You need a closed formula for the fastest-growing ripple wavelength on an ion-milled surface between 500 and 600 K, accurate to 5%. The reference is a numerical search for the growth maximum, using the full linear erosion response of a Gaussian energy-deposition model with illustrative parameters. At which power of the wavenumber $k$ should you cut off the erosion series?

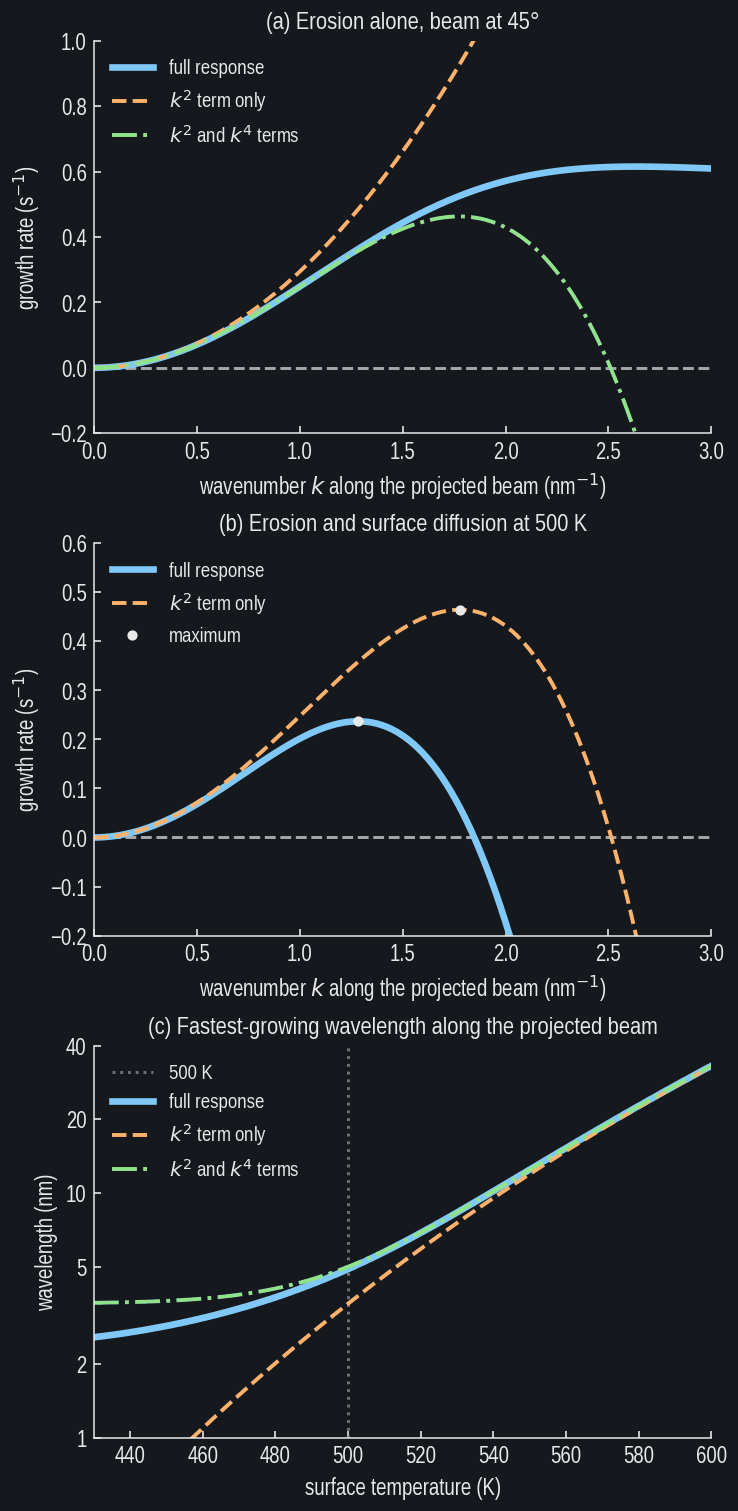

**Choice: keep the $k^2$ and $k^4$ terms.**

The hardest test is the cold end. Surface diffusion contributes $-Bk^4$, and the erosion series has its own term, $-Kk^4$. Compare the green curve in (a), which contains only $K$, with the orange curve in (b), which contains only $B$: their peaks nearly coincide, so $K\approx B$ at 500 K. Keeping both doubles the quartic coefficient, which divides the peak wavenumber by $\sqrt2$. From the shared peak position this gives $k\approx1.26\ \mathrm{nm^{-1}}$, or $\lambda=2\pi/k\approx5.0$ nm. The blue peak in (b) gives 4.9 nm.

**Margin:** the error is about 2% at 500 K and shrinks on heating. On cooling, the reserve is under 20 K: by 480 K, the green–blue gap in (c) exceeds 5%. There the green curve levels off because $K$ keeps damping short ripples as $B$ vanishes. The full erosion response in (a) stays positive, so that damping comes from the cutoff.